Question: How many Laplace points does periodic MP2 need when the gap is small?

For a closed-shell insulator on a finite mesh of N_k crystal momenta, the MP2 correlation energy per cell is

E_MP2 = −[1/(4N_k)] Σ |⟨ij‖ab⟩|²/Δ, with Δ = E_a + E_b − E_i − E_j.

The sum runs over occupied spin orbitals i, j and virtual ones a, b, normalised on the periodic supercell. The E's are orbital energies, and the antisymmetrised Coulomb integrals ⟨ij‖ab⟩ are taken to be finite. I want to separate the four indices by writing 1/Δ as a sum of exponentials with logarithmically spaced nodes. Which step and range guarantee a relative error ε, and how many points does that take for a gap like that of silicon?

Answer

Let the denominators lie between Δ_min > 0 and Δ_max, and put x = Δ/Δ_min and R = Δ_max/Δ_min. We then need 1/x on [1, R] to a relative error ε, with 0 < ε < 1. Outside orbital labels, i is the imaginary unit.

Problem 1. Write 1/x as an integral in which a change of x shifts the integrand, and set up the trapezoid rule.

Solution. For x > 0, substitute t = e^u in 1/x = ∫₀^∞ exp(−xt) dt:

1/x = ∫ exp(u − x e^u) du,

with u over the whole real line. The trapezoid rule of step h has the nodes and weights

t_n = t_0 e^(nh), w_n = h t_n, (1)

and gives S(x) = Σ w_n exp(−x t_n), summed over all integers n. Define g(v) = exp(v − e^v) and s = ln(x t_0). Then

x S(x) = h Σ g(s + nh).

Increasing s by h relabels the terms. The relative error x S(x) − 1 is therefore periodic in ln x with period h, and a bound over one period holds for all x > 0.

Problem 2. Find the Fourier series of this error.

Solution. With t = e^v, the Fourier transform of g becomes Euler's integral:

∫ g(v) exp(−iωv) dv = ∫₀^∞ t^(−iω) exp(−t) dt = Γ(1 − iω).

The function g is smooth, and it and its derivatives decay at least exponentially at both ends, so Poisson's summation formula applies:

h Σ_n g(s + nh) = Σ_m Γ(1 − iω_m) exp(iω_m s), ω_m = 2πm/h.

The term m = 0 is Γ(1) = 1, and the terms m and −m are complex conjugates. Hence

x S(x) − 1 = 2 Re Σ_(m≥1) Γ(1 − iω_m) exp(iω_m s). (2)

Harmonic m has the amplitude A_m = 2|Γ(1 + 2πim/h)|. The values of x and t_0 enter its phase and leave its amplitude unchanged.

Problem 3. Evaluate the first amplitude and bound the whole series.

Solution. The reflection formula for the gamma function gives |Γ(1 + iω)|² = πω/sinh(πω). Put q = exp(−π²/h). Since πω_m = 2π²m/h, we have sinh(πω_m) = (1 − q^(4m))/(2q^(2m)), and so

A_m = 4π √(m/h) q^m/√(1 − q^(4m)).

In particular,

A_1 = 2|Γ(1 + 2πi/h)| = 4π h^(−1/2) exp(−π²/h)/√(1 − q⁴). (3)

Because 1 − q^(4m) ≥ 1 − q⁴ and √m ≤ m, the amplitudes obey A_m ≤ m q^(m−1) A_1. Summing with Σ m q^(m−1) = 1/(1 − q)² gives

|x S(x) − 1| ≤ D(h) = A_1/(1 − q)² for all x > 0. (4)

As h → 0, q tends to zero. The ratio of the higher harmonics to the first then vanishes, and both A_1 and D approach 4π h^(−1/2) exp(−π²/h) in ratio.

Problem 4. Keep the N nodes n = 0, …, N − 1, call their sum Q(x), and bound its relative error on [1, R].

Solution. For the omitted nodes with n < 0, use exp(−x t_n) ≤ 1 and x ≤ R. Their contribution to x S(x) is bounded by a geometric series:

R h t_0 (e^(−h) + e^(−2h) + …) = R t_0 h/(e^h − 1) ≤ R t_0.

For the omitted nodes with n ≥ N, require that the last retained node, T = t_(N−1), be at least 1. The derivative g′ = (1 − e^v) g is negative for v > 0, so g decreases beyond v = ln(xT). Each omitted term is then at most the integral of g over the step that precedes it. As g is the derivative of −exp(−e^v), these terms add up to at most exp(−xT), which is at most exp(−T).

Adding the two tails to (4),

|x Q(x) − 1| ≤ D(h) + R t_0 + exp(−T) for 1 ≤ x ≤ R. (5)

Problem 5. Choose h, t_0 and N for the tolerance ε. Find the growth of N as ε → 0, and relate N to the minimax rule.

Solution. Allot ε/3 to each term of (5), and write L = ln(3/ε), which exceeds 1. The three conditions are

D(h) = ε/3, t_0 = ε/(3R), T ≥ L.

Both A_1 and q increase with h, and D rises from zero to infinity, so the first condition has a single root. The other two require (N − 1)h ≥ ln(L/t_0) = ln R + L + ln L. Thus

N = 1 + ⌈(ln R + L + ln L)/h⌉ (6)

points suffice, where ⌈ ⌉ means rounding up.

For the growth, put y = π²/h, so that 4π h^(−1/2) = 4√y. The logarithm of the first condition reads

y = L + ln 4 + ½ ln y − ½ ln(1 − q⁴) − 2 ln(1 − q).

As ε → 0, both h and q vanish, so y/L → 1 and

π²/h = L + ½ ln L + ln 4 + o(1).

Insert this in (6), and use (ln L)/L → 0 and L/ln(1/ε) → 1. The result is N/N_0 → 1, with

N_0 = ln(1/ε) [ln R + ln(1/ε)]/π². (7)

The factor ln(1/ε)/π² is the leading density of nodes in u, and the bracket is the leading length of the interval they cover.

The minimax rule with N points chooses its nodes and weights to minimise the largest relative error on [1, R]. Our Q is one of its candidates, so its error cannot exceed that of Q. Equation (6) is therefore an upper bound on the number of points the minimax rule needs, and (7) is the leading term of that bound as ε → 0.

Problem 6. Factorise the MP2 denominator and bound the error of the energy.

Solution. Define τ_n = t_n/Δ_min and choose a reference energy μ inside the gap. For any orbital p put f_p(τ) = exp(−τ|E_p − μ|), which lies between 0 and 1. Since Δ is the sum of the four distances |E_p − μ|,

1/Δ ≈ Q(x)/Δ_min = Σ_n h τ_n f_i(τ_n) f_j(τ_n) f_a(τ_n) f_b(τ_n). (8)

Each term of the expanded |⟨ij‖ab⟩|² contains each of the four orbitals φ_p once and its complex conjugate once. At a fixed node the four orbital sums can therefore be done separately, before the Coulomb integrations. Each yields Σ_p f_p(τ_n) φ_p(r) φ_p*(r′), taken over the occupied or the virtual set, where r includes spin.

The replacement (8) multiplies each term of E_MP2 by x Q(x). All terms have the same sign, so the relative error of the energy is an average of x Q(x) − 1 with non-negative weights. For the quadrature energy E_Q this gives

|E_Q − E_MP2| ≤ ε |E_MP2|. (9)

The numbers of orbitals and of crystal momenta affect (6) through R alone.

Problem 7. Size the grid for a model of silicon.

Solution. Assume that the orbital energies have the fundamental gap of silicon, E_g = 1.12 eV (compiled value at 300 K, Wing 2021). Assume also a width W = 100 eV from the lowest correlated occupied level to the highest retained virtual level. The results below belong to this model spectrum.

The denominators lie between Δ_min = 2E_g = 2.24 eV and Δ_max = 2W = 200 eV, so R = W/E_g = 89.3. Solving D(h) = ε/3 and using (6) and (7) gives:

ε = 0.001: h = 0.934, N = 17, N_0 = 8.0

ε = 1 × 10⁻⁶: h = 0.556, N = 41, N_0 = 25.6

ε = 1 × 10⁻⁹: h = 0.398, N = 75, N_0 = 52.9

In each case N exceeds its leading term N_0. The guarantee (9) belongs to the count N.

For the middle case the nodes run from τ_0 = 1.67 × 10⁻⁹ eV⁻¹ to τ_(N−1) = 7.72 eV⁻¹. Direct summation gives the relative errors x Q(x) − 1:

at x = 1: −3.1 × 10⁻⁷

at x = √R: −3.6 × 10⁻⁷

at x = R: −5.8 × 10⁻⁷

All three are smaller than ε in magnitude. At fixed W and ε, a tenfold smaller gap adds ln 10 to ln R, and hence (ln 10)/h = 4.1 points before rounding.

How fast does the grid grow as the gap closes? The plot shows the count (6), before rounding up, against E_g at fixed W = 100 eV for the three tolerances, with the gap of silicon marked. On the logarithmic gap axis each count is a straight line, so every tenfold reduction of the gap costs the same number of extra points, from 2.5 at ε = 0.001 to 5.8 at ε = 1 × 10⁻⁹.

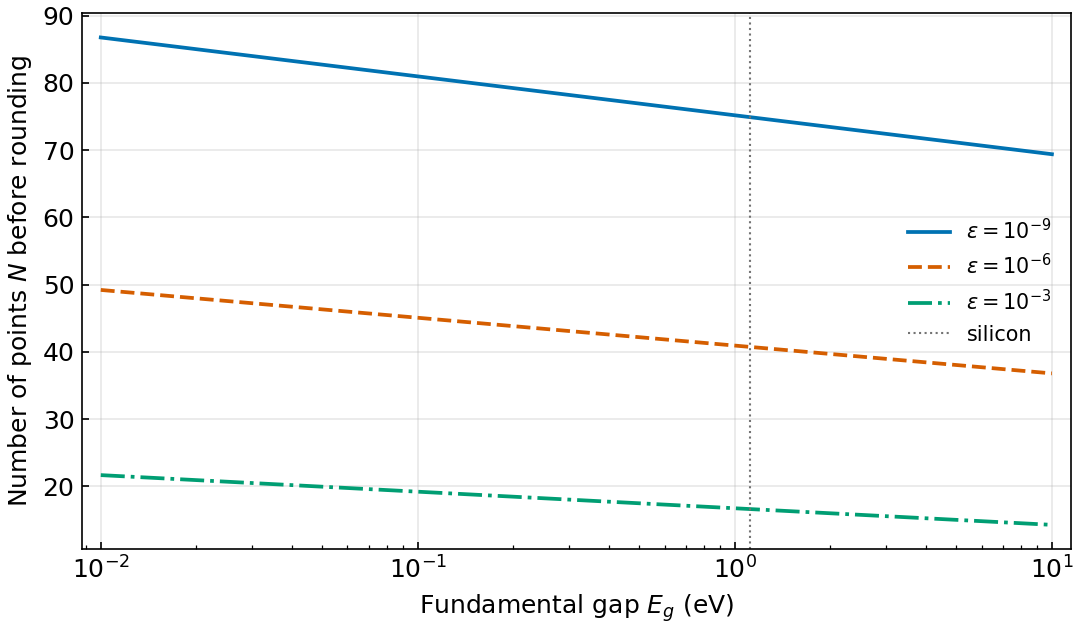

Problem 8. The Coulomb integrals conserve crystal momentum. Can the grid for this model be built on the larger direct gap, taken as E_d = 3.35 eV (compiled value for silicon, Tiago 2004)?

Solution. Assume time-reversal symmetry and a mesh containing the valence maxima at ±k_v and the conduction minima at ±k_c. Conservation requires k_i + k_j = k_a + k_b up to a reciprocal lattice vector. The excitation of a time-reversed pair from (k_v, −k_v) to (k_c, −k_c) has zero total momentum before and after. It is thus allowed, and its denominator is 2E_g.

Keep ε = 1 × 10⁻⁶. Neither h nor τ_0 = ε/(6W) depends on the gap, so a grid built on E_d is the same grid cut short. With R = W/E_d, equation (6) gives 39 points. At Δ = 2E_g this shorter sum has the relative error −2.7 × 10⁻⁴, more than a hundred times ε in magnitude, and the premise of (9) is lost.

The grid must therefore cover the denominators down to twice the fundamental gap. For the silicon model, 41 points of step h = 0.556 factorise all denominators and give the MP2 correlation energy per cell with a relative error of at most 1 × 10⁻⁶.